# Ekman-limited swirl in a finite melt driven by a rotating magnetic field

## Result

A melt of conductivity $\sigma$, density $\rho$ and kinematic viscosity $\nu$ fills a stationary vertical cylinder of radius $R$ and comparable height $H$. A uniform horizontal field of magnitude $B$ turns about the axis at angular frequency $\omega$. Of the two flat ends, $n$ are solid: $n=2$ for a closed vessel and $n=1$ for a stress-free top. The core of the melt rotates with the field at an angular velocity $\Omega$, which for $\Omega\ll\omega$ is

$$\Omega_0=\left[\frac{\Phi(h)\,\sigma\omega B^2H}{2nc\,\rho\sqrt{\nu}}\right]^{2/3},\qquad h=\frac HR. \tag{1}$$

Here $c$ is the dimensionless pumping constant of the Ekman layers on the solid ends. The factor $\Phi$ is the reduction of the magnetic torque by the finite height:

$$\Phi(h)=1-\sum_{k\ge1}p_k\frac{\tanh x_k}{x_k},\qquad p_k=\frac{8}{\lambda_k^2(\lambda_k^2-1)},\qquad x_k=\frac{\lambda_kh}{2}. \tag{2}$$

The $\lambda_k$ are the positive zeros of $J_1'$, the derivative of the Bessel function $J_1$. With the motion of the melt relative to the field retained, $\Omega$ solves

$$\Omega^{3/2}=\Omega_0^{3/2}\,(1-\Omega/\omega). \tag{3}$$

The premises are these:

1. The melt is isothermal and incompressible, and all its boundaries are electrically insulating.
2. The field of the induced currents is dropped, with $\mu_0\sigma\omega R^2\ll1$. The currents are those of a rigidly rotating melt.
3. The flow is steady, laminar and axisymmetric. The time-averaged force is replaced by one that is proportional to the distance $r$ from the axis, independent of height, and of equal torque.
4. The end layers are thin: $\delta=\sqrt{\nu/\Omega}\ll H$. A thin side-wall layer returns the outflow of the core to them.

## Question

A model semiconductor melt has the assumed properties $\sigma$ = 10⁶ S/m, $\rho$ = 2500 kg/m³ and $\nu$ = 3 × 10⁻⁷ m²/s, and an assumed pumping constant $c$ = 1.35. It fills a closed vessel with $R$ = 20 mm and $H$ = 20 mm, in a field of 2 mT turning at 50 Hz. In which direction, and by what factor, does the core rotation change when

- the field or its frequency is halved,
- the viscosity is doubled,
- the lid is replaced by a free surface,
- the height, the radius, or both are reduced to three quarters?

## Prediction by reasoning

The driving torque is proportional to $\Phi\sigma\omega B^2HR^4$. The end layers pump melt through the core at a speed proportional to $\sqrt{\nu\Omega}$, and each unit of mass removes angular momentum proportional to $\Omega R^2$. The braking torque is therefore proportional to $n\rho\sqrt\nu\,\Omega^{3/2}R^4$. A factor applied to the drive appears in $\Omega$ to the power $2/3$, and a factor applied to the brake to the power $-2/3$.

**Field and frequency.** Halving $B$ halves both the current and the field acting on it, so the drive falls to a quarter. Halving $\omega$ halves the current and leaves the field unchanged. Both slow the core, the first more strongly.

**Viscosity.** Doubling $\nu$ raises the pumping at a given $\Omega$ by $\sqrt2$, so the core slows.

**Free surface.** One of two pumping layers disappears while the electrical boundary stays insulating. The brake halves and the core speeds up.

**Size.** The factor $R^4$ cancels, so the radius acts through $\Phi$. The axial current must turn round near the ends, over a distance set by $R$. A shallower melt loses a larger share of its torque in this way, and a narrower melt a smaller share. With $g=d\ln\Phi/d\ln h>0$, equation (1) gives, at fixed $\sigma$, $\rho$ and $n$,

$$d\ln\Omega_0=\tfrac43\,d\ln B+\tfrac23\,d\ln\omega-\tfrac13\,d\ln\nu+\tfrac23(1+g)\,d\ln H-\tfrac23\,g\,d\ln R. \tag{4}$$

For the starting shape $g$ = 1.46, so the exponent of $H$ is 1.64 and that of $R$ is −0.972. Lowering the melt slows the core, and narrowing it speeds the core up. When both lengths shrink together, $g$ drops out and $\Omega_0$ follows $H^{2/3}$.

## Calculation

Six terms of (2) give $\Phi$ = 0.217 for the starting shape. Equation (1) then gives $\Omega_0$ = 0.816 rad/s, and (3) gives $\Omega$ = 0.814 rad/s. The layer thickness is $\delta$ = 0.607 mm. The lowered melt has $\Phi$ = 0.139 and the narrowed melt $\Phi$ = 0.320.

The predicted factors below use the exponents just found, with $g$ held at its starting value. The calculated factors solve (3) with $\Phi$ evaluated for each shape. All values belong to the model.

| Change | Predicted factor | Calculated factor | New $\Omega$ (rad/s) |
|---|---|---|---|
| $B\to B/2$ | $2^{-4/3}$ = 0.397 | 0.397 | 0.324 |
| $\omega\to\omega/2$ | $2^{-2/3}$ = 0.630 | 0.630 | 0.513 |
| $\nu\to2\nu$ | $2^{-1/3}$ = 0.794 | 0.794 | 0.647 |
| $n=2\to1$ | $2^{2/3}$ = 1.59 | 1.59 | 1.29 |
| $H\to3H/4$ | $(3/4)^{2(1+g)/3}$ = 0.624 | 0.614 | 0.500 |
| $R\to3R/4$ | $(3/4)^{-2g/3}$ = 1.32 | 1.29 | 1.05 |
| both lengths to $3/4$ | $(3/4)^{2/3}$ = 0.825 | 0.826 | 0.673 |

The largest relative difference between prediction and calculation is 0.10% where the shape is kept. It is 2.1% in the two rows where $h$, and with it $g$, changes. The assumed constant $c$ cancels from every predicted factor.

Lowering the melt slows the core steeply, narrowing it speeds the core up, and shrinking both lengths slows it only as $s^{2/3}$, where $s$ is the factor applied to the length. The figure shows the resulting factor in $\Omega_0$ from (1) and (2), starting from $R$ = 20 mm and $H$ = 20 mm, with the field, its frequency, the melt properties and $n$ fixed. The power laws predicted with $g$ held at 1.46 touch the curves for $H$ and $R$ at $s=1$ and lie increasingly above them as the shape departs from the starting one.

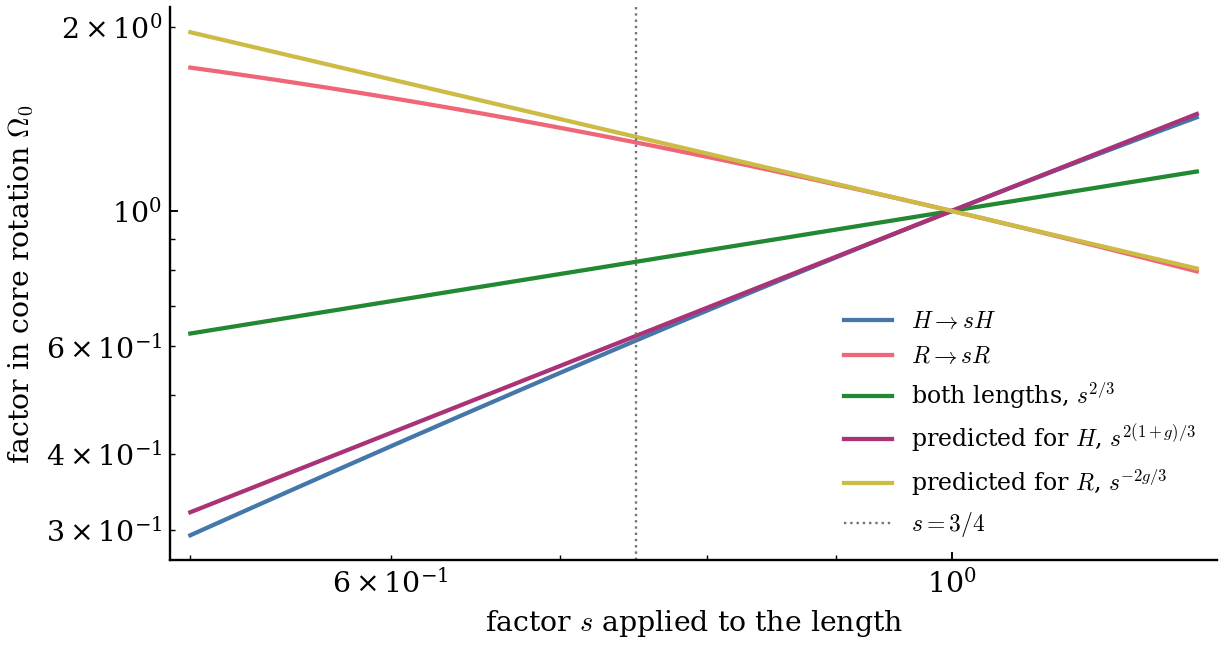

Over all cases, the largest values of the quantities taken as small are $\mu_0\sigma\omega R^2$ = 0.158, $\delta/H$ = 0.0516 and $\Omega_0/\omega$ = 0.00412.

At fixed frequency and melt properties, the rotation is unchanged if $\Phi B^2H/n$ is unchanged. The lowered melt thus regains its starting rotation when the field is raised to 2.89 mT.

## Proof

### Magnetic torque

Take cylindrical coordinates $(r,\theta,z)$ with the ends at $z=\pm H/2$. In the frame of the core the field turns at $\omega_s=\omega-\Omega$. With $\psi=\theta-\omega_st$, its vector potential is $A_z=Br\sin\psi$, so that $B_r=B\cos\psi$ and $B_\theta=-B\sin\psi$.

Write the electric potential as $\omega_sB\,\chi(r,z)\cos\psi$. Ohm's law gives the axial current density

$$j_z=\sigma\omega_sB\,(r-\partial_z\chi)\cos\psi .$$

The azimuthal force density $j_zB_r$ has the time average

$$f_\theta=\tfrac12\sigma\omega_sB^2\,(r-\partial_z\chi).$$

The radial and axial forces are proportional to $\sin\psi\cos\psi$ and average to zero.

Charge conservation makes $\chi\cos\psi$ harmonic. The insulating boundaries require $\partial_r\chi=0$ at $r=R$ and $\partial_z\chi=r$ at the ends. The modes $J_1(\lambda_kr/R)\sinh(\lambda_kz/R)$ satisfy Laplace's equation in this form and the side condition. Since $J_1'(\lambda_k)=0$,

$$\int_0^1s^2J_1(\lambda_ks)\,ds=\frac{J_1(\lambda_k)}{\lambda_k^2},\qquad \int_0^1sJ_1^2(\lambda_ks)\,ds=\frac{\lambda_k^2-1}{2\lambda_k^2}J_1^2(\lambda_k).$$

Expanding $r$ in these orthogonal radial functions to meet the end condition gives

$$\partial_z\chi=\sum_k\frac{2R\,J_1(\lambda_kr/R)}{(\lambda_k^2-1)J_1(\lambda_k)}\,\frac{\cosh(\lambda_kz/R)}{\cosh x_k}.$$

The height average of the last fraction is $\tanh x_k/x_k$. Integrating $rf_\theta$ over the volume then yields the torque $\tfrac{\pi}{4}\Phi\sigma\omega_sB^2HR^4$, with $\Phi$ as in (2). The equivalent force of premise 3 is

$$\bar f=\tfrac12\Phi\sigma\omega_sB^2r .$$

Differentiating (2) gives

$$g=\frac1\Phi\sum_kp_k\,\frac{\sinh2x_k-2x_k}{2x_k\cosh^2x_k}.$$

Every term of this sum is positive, because $\lambda_k>1$ and $\sinh2x_k>2x_k$. Thus $\Phi$ rises with $h$. It starts from zero at $h\to0$, where $\partial_z\chi\to r$, so $\Phi$ and $g$ are positive.

### End layers

Let $y$ be the distance from a solid end and $\zeta=y/\delta$. Put

$$u_r=\Omega rF(\zeta),\qquad u_\theta=\Omega rG(\zeta),\qquad u_y=\sqrt{\nu\Omega}\,W(\zeta).$$

The core imposes the radial pressure gradient $\rho\Omega^2r$. Without the magnetic force, the momentum and continuity equations become

$$F''=F^2-G^2+1+WF',\qquad G''=2FG+WG',\qquad W'=-2F.$$

The conditions are $F=G=W=0$ at the wall, and $F\to0$, $G\to1$ far from it. This is the Bödewadt form of the Ekman layer. It contains no parameter, so $c=W(\infty)$ is a pure number. The pressure gradient drives the retarded melt inward, and that melt enters the core at the speed $w=c\sqrt{\nu\Omega}$.

### Core balance

In the core take $u_r=ar$, $u_\theta=\Omega r$ and $\partial_zu_z=-2a$, with $u_z$ independent of $r$. This flow conserves mass, has no viscous force, and satisfies the radial and axial equations through the pressure.

The inflow $n\pi r^2w$ from the ends equals the outflow $2\pi rH\,ar$, so $a=nw/(2H)$. The azimuthal equation is

$$\rho\,\frac{u_r}{r}\,\partial_r(ru_\theta)=2\rho a\Omega r=\bar f .$$

Inserting $a$, $w$ and $\bar f$ gives

$$\frac{nc\,\rho\sqrt\nu}{H}\,\Omega^{3/2}=\tfrac12\Phi\sigma B^2(\omega-\Omega),$$

which is (3). The magnetic force dropped in the end layers, relative to the centrifugal term, is $\bar f/(\rho\Omega^2r)=2a/\Omega=nc\,\delta/H$, which is small by premise 4.

Finally set $q=\Omega/\Omega_0$ and $\varepsilon=\Omega_0/\omega$, so that (3) reads $q^{3/2}=1-\varepsilon q$. The left side rises with $q$ and the right side falls, so there is one positive root, and it lies below 1. Then $q>q^{3/2}=1-\varepsilon q>1-\varepsilon$. Hence $\Omega_0(1-\varepsilon)<\Omega<\Omega_0$, which proves (1) for $\varepsilon\ll1$.